# The Vilk criterion for the spin-fluctuation pseudogap

## Model and conventions

Formulas use $\hbar=k_B=1$, and energies are measured from the chemical potential $\mu$. The electron Green function is $G(\mathbf k,z)=1/[z-\varepsilon_{\mathbf k}-\Sigma(\mathbf k,z)]$. Retarded functions have $z=\omega+i0$, and Matsubara functions have $z=i\omega_n$ with $\omega_n=(2n+1)\pi T$. The spectral function is $A(\omega)=-\mathrm{Im}\,G(\omega+i0)/\pi$.

The antiferromagnetic wave vector of a square lattice with spacing $a$ is $\mathbf Q=(\pi/a,\pi/a)$. A *hot spot* is a Fermi-surface point $\mathbf k$ for which $\mathbf k+\mathbf Q$ also lies on the Fermi surface. A *pseudogap* at a hot spot means that $A(\omega)$ has a local minimum at $\omega=0$, between peaks at finite frequency.

The results rest on four premises.

**Premise 1 (band).** The electrons occupy one band of a square-lattice Hubbard model, with nearest-neighbour hopping $t>0$, next-nearest-neighbour hopping $t'$ and fixed $\mu$:

$$\varepsilon_{\mathbf k}=-2t(\cos k_xa+\cos k_ya)-4t'\cos k_xa\,\cos k_ya-\mu .$$

**Premise 2 (classical spin fluctuations).** The Hubbard repulsion is represented by its spin channel, as a coupling to a staggered three-component exchange field $\boldsymbol\phi$:

$$H'=\sum_j e^{i\mathbf Q\cdot\mathbf r_j}\,\boldsymbol\phi(\mathbf r_j)\cdot c_j^\dagger\boldsymbol\sigma c_j .$$

Here $c_j$ is the electron spinor on site $j$ and $\boldsymbol\sigma$ is the vector of Pauli matrices. The field is classical: its component at zero Matsubara frequency is kept and the others are dropped. It has the Gaussian weight $e^{-F/T}$ with

$$F=\frac{3}{2g}\int d^2r\,\left[(\nabla\boldsymbol\phi)^2+\xi^{-2}\boldsymbol\phi^2\right].$$

The coupling $g>0$, an energy, and the correlation length $\xi$ are parameters.

**Premise 3 (one loop).** The self-energy is taken to second order in $\boldsymbol\phi$, with a bare electron propagator in the loop.

**Premise 4 (linear dispersion).** Inside the loop the band is linearised about $\mathbf k+\mathbf Q$, and in two dimensions the loop momentum runs over the whole plane.

## Problem 1. Hot spots

*Find the hot spots of the band and the Fermi speed $v_F$ there.*

**Solution.** A shift by $\mathbf Q$ reverses the sign of both cosines. It therefore reverses the $t$ term and leaves the $t'$ term unchanged. The difference and the sum of the conditions $\varepsilon_{\mathbf k}=0$ and $\varepsilon_{\mathbf k+\mathbf Q}=0$ give

$$\cos k_xa=-\cos k_ya\equiv c,\qquad c^2=\frac{\mu}{4t'} .$$

For $0<\mu/4t'<1$ there are two signs of $c$ and four choices of the signs of $k_x$ and $k_y$, which makes eight hot spots. The velocity components are

$$v_x=2a\sin k_xa\,(t+2t'\cos k_ya),\qquad v_y=2a\sin k_ya\,(t+2t'\cos k_xa).$$

At a hot spot both squared sines equal $1-c^2$, and the brackets are $t\mp2t'c$. Hence

$$v_F^2=8a^2(1-c^2)(t^2+4t'^2c^2). \tag{1}$$

This is even in $c$, so the speed is the same at $\mathbf k$ and at $\mathbf k+\mathbf Q$.

## Problem 2. From static order to a fluctuating field

*(a) Find the spectrum at a hot spot for a uniform field $\boldsymbol\phi=\Delta\hat{\mathbf z}$, that is, for a spin-density wave (SDW). (b) Find the self-energy for the fluctuating field.*

**Solution.** (a) The uniform field couples $\mathbf k$ to $\mathbf k+\mathbf Q$ with the matrix element $\pm\Delta$, the sign depending on the spin. For each spin the Hamiltonian is a $2\times2$ matrix with diagonal entries $\varepsilon_{\mathbf k}$ and $\varepsilon_{\mathbf k+\mathbf Q}$. The first diagonal element of $(z-H)^{-1}$ has the form of $G$ with

$$\Sigma_{\rm SDW}(\mathbf k,z)=\frac{\Delta^2}{z-\varepsilon_{\mathbf k+\mathbf Q}} . \tag{2}$$

At a hot spot both band energies vanish, so

$$G=\frac{1}{z-\Delta^2/z}=\frac12\left(\frac1{z-\Delta}+\frac1{z+\Delta}\right).$$

The ordered state has two sharp peaks at $\pm\Delta$, each of weight $1/2$. They arise from a self-energy proportional to $1/z$.

(b) In Fourier space $F$ is a sum of independent quadratic terms. Equipartition gives

$$\langle\phi^\alpha_{\mathbf q}\phi^\beta_{\mathbf q'}\rangle=(2\pi)^2\delta(\mathbf q+\mathbf q')\,\delta_{\alpha\beta}\,\frac{gT}{3(q^2+\xi^{-2})} .$$

The first-order term of the self-energy averages to zero. At second order the electron scatters from $\mathbf k$ to $\mathbf k+\mathbf Q+\mathbf q$ and back. The spin sum $\sum_\alpha\sigma^\alpha\sigma^\alpha=3$ cancels the factor $1/3$, so $\Sigma$ is the bare propagator at $\mathbf k+\mathbf Q+\mathbf q$ integrated with the weight $gT/(q^2+\xi^{-2})$.

Let $q_\parallel$ and $q_\perp$ be the components of $\mathbf q$ along and across the velocity at $\mathbf k+\mathbf Q$. At a hot spot premise 4 gives $\varepsilon_{\mathbf k+\mathbf Q+\mathbf q}=v_Fq_\parallel$, and

$$\Sigma(z)=gT\int\frac{d^2q}{(2\pi)^2}\,\frac{1}{q^2+\xi^{-2}}\,\frac{1}{z-v_Fq_\parallel} . \tag{3}$$

## Problem 3. The scattering rate in two dimensions

*Evaluate $\mathrm{Im}\,\Sigma(\omega)$ at a hot spot. What changes elsewhere on the Fermi surface?*

**Solution.** For $z=\omega+i0$ the imaginary part of the last factor in (3) is $-\pi\delta(\omega-v_Fq_\parallel)$. The delta function fixes $q_\parallel=\omega/v_F$ and contributes a factor $1/v_F$:

$$\mathrm{Im}\,\Sigma(\omega)=-\frac{gT}{4\pi v_F}\int_{-\infty}^{\infty}\frac{dq_\perp}{q_\perp^2+\xi^{-2}+\omega^2/v_F^2} .$$

The integral equals $\pi/\sqrt{\xi^{-2}+\omega^2/v_F^2}$. With the energy $w=v_F/\xi$,

$$\boxed{\mathrm{Im}\,\Sigma(\omega)=-\frac{gT}{4\sqrt{\omega^2+w^2}}} \tag{4}$$

The rate $-\mathrm{Im}\,\Sigma$ is largest at the Fermi level. There it equals $gT\xi/4v_F$ and grows linearly with $\xi$.

At another Fermi-surface point the linearised energy in the loop contains the constant $\varepsilon_{\mathbf k+\mathbf Q}$. In (4), $\omega$ is then replaced by $\omega-\varepsilon_{\mathbf k+\mathbf Q}$, and $v_F$ by the speed at $\mathbf k+\mathbf Q$. The rate at $\omega=0$ stays below $gT/(4|\varepsilon_{\mathbf k+\mathbf Q}|)$ for every $\xi$. The linear growth is thus confined to the region $|\varepsilon_{\mathbf k+\mathbf Q}|\lesssim w$ around each hot spot.

## Problem 4. The full self-energy

*Evaluate (3) at $z=iy$ with $y>0$, and continue the result to real frequency.*

**Solution.** Write $q_\parallel=q\cos\theta$. In the angular average the real part is odd in $\cos\theta$ and drops out:

$$\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{1}{iy-v_Fq\cos\theta}=\frac{-i}{\sqrt{y^2+v_F^2q^2}} .$$

In the radial integral substitute $s=\sqrt{y^2+v_F^2q^2}$. Then $q\,dq=s\,ds/v_F^2$ and $q^2+\xi^{-2}=(s^2-y^2+w^2)/v_F^2$, so

$$\Sigma(iy)=-\frac{igT}{2\pi}\int_y^\infty\frac{ds}{s^2+w^2-y^2} .$$

The remaining integral is an inverse tangent for $y<w$ and a logarithm for $y>w$:

$$\Sigma(iy)=-\frac{igT}{2\pi}\times\begin{cases}\dfrac{\arccos(y/w)}{\sqrt{w^2-y^2}},& y<w,\\[2ex]\dfrac{\operatorname{arcosh}(y/w)}{\sqrt{y^2-w^2}},& y>w.\end{cases} \tag{5}$$

Both expressions tend to $1/w$ at $y=w$.

The function (3) is analytic in the upper half plane. Continue it from the segment $0<y<w$ to the real axis by $y\to-i\omega$, using $\arccos(-ix)=\pi/2+i\operatorname{arsinh}x$:

$$\Sigma(\omega)=\frac{gT}{2\pi}\,\frac{\operatorname{arsinh}(\omega/w)-i\pi/2}{\sqrt{\omega^2+w^2}} . \tag{6}$$

The imaginary part reproduces (4). The real part is odd in $\omega$ and has the positive slope $gT/2\pi w^2$ at the origin.

## Problem 5. When the peak splits

*Show that the shape of $A(\omega)$ at a hot spot depends on one dimensionless number. Find the value at which the single peak gives way to a pseudogap.*

**Solution.** Define

$$\lambda=\frac{gT}{w^2}=\frac{gT\xi^2}{v_F^2},\qquad b=\frac{\lambda}{2\pi},$$

and put $\omega=w\sinh u$. With $S=\sinh u$ and $C=\cosh u$, equation (6) gives

$$\omega-\Sigma(\omega)=\frac wC\left(N+\frac{i\lambda}{4}\right),\qquad N=SC-bu .$$

The spectral function is therefore

$$A(\omega)=\frac{\lambda}{4\pi w\,D(u)},\qquad D(u)=\frac{N^2+\lambda^2/16}{C} . \tag{7}$$

It is even in $\omega$, and its shape as a function of $\omega/w$ is fixed by $\lambda$.

Near $u=0$ we have $N\simeq(1-b)u$ and $1/C\simeq1-u^2/2$, so

$$D(u)=\frac{\lambda^2}{16}+\left[(1-b)^2-\frac{\lambda^2}{32}\right]u^2+O(u^4).$$

A negative bracket makes $\omega=0$ a local minimum of $A$. The bracket is negative when $|1-b|<\lambda/(4\sqrt2)$. One half of this condition, $b-1<\lambda/(4\sqrt2)$, holds for every $\lambda>0$ because $2\pi>4\sqrt2$. The other half, $1-b<\lambda/(4\sqrt2)$, gives

$$\lambda>\lambda_c=\frac{4\sqrt2\,\pi}{\pi+2\sqrt2} . \tag{8}$$

Numerically, $\lambda_c$ = 2.98. Since $A$ vanishes as $|\omega|\to\infty$, the minimum at the origin lies between maxima at finite positive and negative frequency.

It remains to show that there is a single peak for $\lambda\le\lambda_c$. In that range $1-b\ge\lambda/(4\sqrt2)>0$. For $u>0$ the inequality $u<SC$ gives $(1-b)SC<N<SC$, and the derivative of $N$ is $N'=1-b+2S^2$. Differentiating $D$,

$$C^2D'=2NN'C-N^2S-\frac{\lambda^2S}{16} .$$

Use $N^2S<NS^2C$, then $2N'-S^2>2(1-b)$, and then the lower bound on $N$:

$$C^2D'>NC\,(2N'-S^2)-\frac{\lambda^2S}{16}>S\left[2(1-b)^2C^2-\frac{\lambda^2}{16}\right]>0 .$$

Thus $A$ falls monotonically on both sides of $\omega=0$. The hot spot has a pseudogap if and only if $\lambda>\lambda_c$, that is, if

$$\xi>\xi_c=v_F\sqrt{\frac{\lambda_c}{gT}} . \tag{9}$$

## Problem 6. The thermal length and the Vilk criterion

*Define the thermal de Broglie length of the electrons and the ratio*

$$\xi_{\rm th}=\frac{v_F}{\pi T},\qquad r=\frac{\xi}{\xi_{\rm th}}=\frac{\pi T}{w} .$$

*(a) Show that $r$ decides whether the Matsubara self-energy has the form found for the ordered state. (b) Express the Fermi-level weight $A(0)$ and the splitting condition through $r$.*

**Solution.** (a) The two limits of (5) are

$$\Sigma(i\omega_n)\simeq-\frac{igT}{4w}\quad(0<\omega_n\ll w),\qquad\Sigma(i\omega_n)\simeq\frac{gT}{2\pi}\,\frac{\ln(2\omega_n/w)}{i\omega_n}\quad(\omega_n\gg w).$$

The first is a frequency-independent damping. The second has the $1/z$ form of (2), with a numerator that varies logarithmically. The smallest positive Matsubara frequency is $\pi T$. All positive Matsubara frequencies therefore lie in the second range when $\pi T\gg w$, which is $\xi\gg\xi_{\rm th}$.

At the lowest frequency, (5) becomes

$$\Sigma(i\pi T)=-\frac{ig}{2\pi^2}\,h(r),$$

with $h=r\arccos r/\sqrt{1-r^2}$ for $r<1$ and $h=r\operatorname{arcosh}r/\sqrt{r^2-1}$ for $r>1$. Temperature and correlation length enter through $r$ alone. The function $h$ crosses over from $\pi r/2$ at small $r$ to $\ln2r$ at large $r$.

(b) The real part of (6) vanishes at $\omega=0$, so $A(0)=1/(\pi|\mathrm{Im}\,\Sigma(0)|)$. Inserting $w=\pi T/r$ in (4) gives

$$\mathrm{Im}\,\Sigma(0)=-\frac{g}{4\pi}\,\frac{\xi}{\xi_{\rm th}},\qquad A(0)=\frac4g\,\frac{\xi_{\rm th}}{\xi} . \tag{10}$$

The same substitution gives $\lambda=gr^2/(\pi^2T)$. Condition (8) then reads

$$r>r_c=\sqrt{\frac{T}{T_g}},\qquad T_g=\frac{g}{\pi^2\lambda_c} . \tag{11}$$

The ratio $T_g/g$ is 0.0340. For $T<T_g$ the threshold $r_c$ lies below 1, so $r>1$ satisfies (11).

> **Vilk criterion.** In two dimensions, under premises 1–4 and for $T<T_g$, a correlation length $\xi>\xi_{\rm th}=v_F/(\pi T)$ replaces the single peak at a hot spot by a pseudogap. At fixed $g$ the weight left at the Fermi level is proportional to $\xi_{\rm th}/\xi$ and vanishes as $\xi/\xi_{\rm th}\to\infty$.

Two consequences follow. First, a diverging $\xi$ does not by itself empty the Fermi level. If $\xi\propto T^{-p}$ at fixed $g$ and $v_F$, then $A(0)\propto T^{p-1}$, which vanishes on cooling for $p>1$ and does not for $p\le1$.

Second, for $T<T_g$ the condition $\xi>\xi_{\rm th}$ is sufficient for a dip but not necessary. In the window $r_c<r<1$ there is a dip with $A(0)>4/g$. To exclude a pseudogap, one has to check (9).

## Problem 7. The two peaks as SDW precursors

*Assume that the mean square of the field, counted over the modes with $q<\Lambda$, keeps a fixed value $\Delta^2$ on cooling, with $g$ and $v_F$ also fixed. Find $\xi(T)$ and the spectrum at a hot spot as $T\to0$.*

**Solution.** The correlator of Problem 2 gives

$$\Delta^2=gT\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\,\frac1{q^2+\xi^{-2}}=\frac{gT}{4\pi}\ln(1+\Lambda^2\xi^2).$$

Solving for the correlation length,

$$\xi=\frac1\Lambda\sqrt{e^{4\pi\Delta^2/gT}-1}\simeq\frac1\Lambda\,e^{2\pi\Delta^2/gT}\qquad(gT\ll\Delta^2). \tag{12}$$

This is finite at every $T>0$, so the field has no long-range order. It grows exponentially, while $\xi_{\rm th}$ grows as $1/T$. Hence $r\to\infty$, and the Vilk criterion is met at low enough temperature.

At fixed $\omega\ne0$ the energy $w$ becomes exponentially small compared with $|\omega|$. In (6) the inverse hyperbolic sine then tends to $\operatorname{sgn}(\omega)\ln(2|\omega|/w)$. Inserting (12),

$$\Sigma(\omega)\simeq\frac1\omega\left[\Delta^2+\frac{gT}{2\pi}\ln\frac{2|\omega|}{v_F\Lambda}\right]-\frac{igT}{4|\omega|} .$$

As $T\to0$ this tends to $\Delta^2/\omega$, the self-energy (2) of the ordered state.

To first order in $T$, the equation $\omega=\mathrm{Re}\,\Sigma(\omega)$ has the roots $\pm\omega_p$ with

$$\omega_p=\Delta+\frac{gT}{4\pi\Delta}\ln\frac{2\Delta}{v_F\Lambda} .$$

At these roots the slope of $\omega-\mathrm{Re}\,\Sigma$ tends to 2, and $\mathrm{Im}\,\Sigma\simeq-gT/4\Delta$. Near them,

$$G(\omega)\simeq\frac{1/2}{\omega\mp\omega_p+igT/(8\Delta)} . \tag{13}$$

The spectrum consists of two Lorentzians, each of weight $1/2$ and half-width $gT/8\Delta$. As $T\to0$ they sharpen into the two SDW peaks of Problem 2. In this sense they are precursors of the ordered state.

## Problem 8. Three dimensions

*Repeat Problem 3 for a three-dimensional band and an isotropic three-dimensional field. The coupling $g_3$ is now an energy times a length. Restrict the transverse momentum to $q_\perp<\Lambda$.*

**Solution.** The measure in (3) becomes $d^3q/(2\pi)^3$. The delta function again fixes $q_\parallel=\omega/v_F$, but it now leaves a two-dimensional transverse integral:

$$\mathrm{Im}\,\Sigma_{\rm 3D}(\omega)=-\frac{g_3T}{8\pi^2v_F}\int_0^\Lambda\frac{2\pi q_\perp\,dq_\perp}{q_\perp^2+\xi^{-2}+\omega^2/v_F^2}=-\frac{g_3T}{8\pi v_F}\ln\left(1+\frac{v_F^2\Lambda^2}{\omega^2+w^2}\right).$$

At the Fermi level,

$$\mathrm{Im}\,\Sigma_{\rm 3D}(0)=-\frac{g_3T}{8\pi v_F}\ln(1+\Lambda^2\xi^2)\simeq-\frac{g_3T}{4\pi v_F}\ln(\Lambda\xi)\qquad(\Lambda\xi\gg1). \tag{14}$$

The extra factor $q_\perp$ in the measure suppresses the small momenta that produce the linear growth in two dimensions. Doubling $\xi$ at fixed $T$ doubles the two-dimensional rate. For $\Lambda\xi\gg1$ it adds the constant $g_3T\ln2/(4\pi v_F)$ to the three-dimensional rate. Accordingly, $A(0)$ falls as $1/\xi$ in two dimensions and as $1/\ln(\Lambda\xi)$ in three.

## Problem 9. A model for hole-doped YBa₂Cu₃O₆₊ₓ

*Represent hole-doped YBa₂Cu₃O₆₊ₓ by a single square-lattice plane that obeys premises 1–4 and has a short correlation length. The parameters below are assumed round values, so every result belongs to this model and is not a measured property of the compound.*

| Parameter | Assumed value |
|---|---|
| Lattice spacing $a$ | 0.4 nm |
| Hopping $t$ | 0.3 eV |
| Hopping $t'$ | −0.09 eV |
| Chemical potential $\mu$ | −0.27 eV |
| Coupling $g$ | 1 eV |
| Correlation length $\xi/a$ | 2 |

*Take $T$ = 200 K. (a) Confirm that the band is hole-doped, and find $\xi_{\rm th}$. (b) Decide whether the hot spots have a pseudogap. (c) Follow the spectrum as $\xi$ is increased, and compare with a three-dimensional model with the same $v_F$ and the assumed values $g_3=ga$ and $\Lambda=\pi/a$. (d) Decide whether cooling at fixed $\xi$ opens a pseudogap.*

**Solution.** (a) Put $\theta=k_xa$. Since $t>2|t'|$, the states inside the Fermi surface of the bare band are those with

$$\cos k_ya>f(\theta)=-\frac{\mu+2t\cos\theta}{2t+4t'\cos\theta} .$$

For these parameters $f<1$ at every $\theta$. Counting both spins, the number of electrons per site is

$$n=\frac{2}{\pi^2}\int_0^\pi\arccos\left[\max(f(\theta),-1)\right]d\theta .$$

This gives $n$ = 0.903, a hole doping $1-n$ of 0.097.

The ratio $c^2=\mu/4t'$ is 0.75, so the band has eight hot spots. With $\hbar$ and $k_B$ restored, (1) gives $\hbar v_F$ = 0.191 eV nm. The thermal length is

$$\xi_{\rm th}=\frac{\hbar v_F}{\pi k_BT},$$

which is 3.53 nm, or 8.83 lattice spacings.

(b) The ratio $r=\xi/\xi_{\rm th}$ is 0.226, so the Vilk criterion is not met. By Problem 6 the threshold (9) must be checked as well.

The temperature $T_g$ is 395 K, which lies above $T$, and (11) gives $r_c$ = 0.712. The threshold length $\xi_c$ is therefore 6.28 lattice spacings, longer than the assumed $\xi$. Equivalently, $w$ = 239 meV and $\lambda$ = 0.302, below $\lambda_c$.

By Problem 5 the spectrum has a single peak at $\omega=0$. The rate $-\mathrm{Im}\,\Sigma(0)$ is 18.0 meV. The half-width at half maximum, found from $D(u)=2D(0)$, is 18.9 meV. To split the peak at this $\xi$ and $T$, the coupling would have to exceed $\lambda_cw^2/T$, which is 9.87 eV, or 9.9 times the assumed value.

(c) The table keeps $T$, $g$ and $v_F$ fixed and adds the assumed values $\xi/a$ = 4, 10, 20 and 50. The two rates are $-\mathrm{Im}\,\Sigma(0)$ from (10) and (14). The peak position is $\omega_p=w\sinh u_p$, where $u_p\ge0$ minimises $D$ in (7), and the depth of the dip is measured by $A(0)/A(\omega_p)=D(u_p)/D(0)$. Both refer to two dimensions.

| Assumed $\xi/a$ | $r$ | $\lambda$ | $\omega_p$ (meV) | $A(0)/A(\omega_p)$ | 2D rate (meV) | 3D rate (meV) |
|---|---|---|---|---|---|---|
| 2 | 0.226 | 0.302 | 0 | 1 | 18.0 | 5.31 |
| 4 | 0.453 | 1.21 | 0 | 1 | 36.0 | 7.27 |
| 10 | 1.13 | 7.54 | 55.6 | 0.72 | 90.1 | 9.89 |
| 20 | 2.26 | 30.2 | 76.5 | 0.31 | 180 | 11.9 |
| 50 | 5.66 | 188 | 93.6 | 0.10 | 451 | 14.5 |

The first two rows have $\lambda<\lambda_c$ and a single peak. The last three have $\xi>\xi_{\rm th}$ and a pseudogap, which widens and deepens from row to row. From the first row to the last, the two-dimensional rate grows by a factor of 25 and the three-dimensional rate by a factor of 2.73.

Correlation lengths below and above the threshold $\xi_c/a$ = 6.28 are compared in the figure, which shows the two-dimensional hot-spot spectrum (7) for the five rows of the table at $T$ = 200 K, $g$ = 1 eV and $\hbar v_F$ = 0.191 eV nm. Below the threshold the single peak becomes lower and broader as $\xi$ grows. Above it there are two peaks that move apart, while $A(0)$ continues to fall as $1/\xi$.

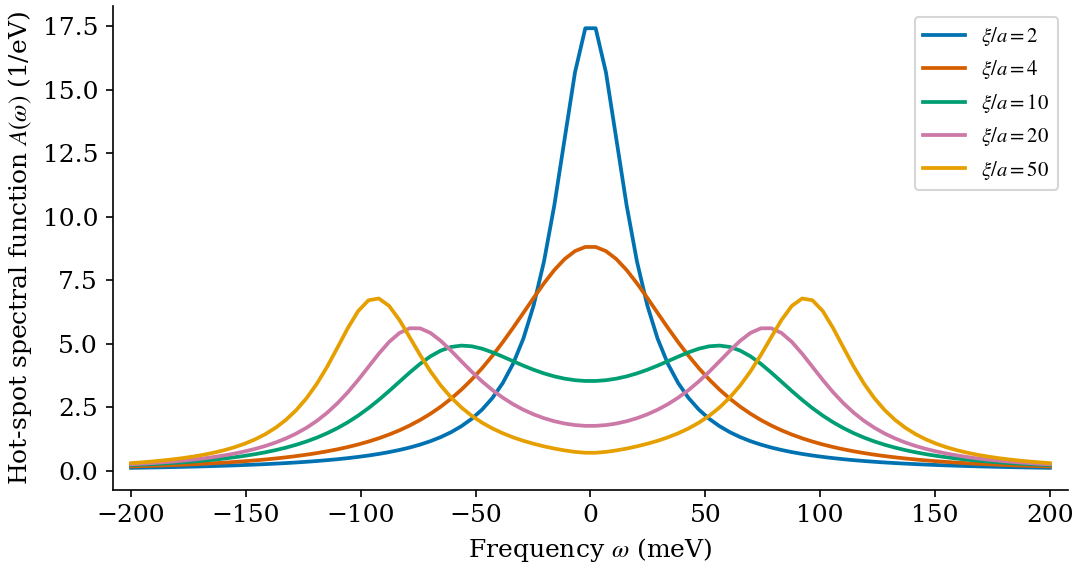

(d) At fixed $\xi$, $g$ and $v_F$, both $r=\pi T\xi/v_F$ and $\lambda=gT\xi^2/v_F^2$ are proportional to $T$. Cooling therefore moves the model away from both thresholds, and the hot spots keep a single peak at every temperature below 200 K. At that temperature the correlation length would have to grow by a factor of 3.1 to produce a dip, and by a factor of 4.4 to reach $\xi_{\rm th}$. In this model of hole-doped YBa₂Cu₃O₆₊ₓ, the correlation length is too short for classical spin fluctuations to open a pseudogap.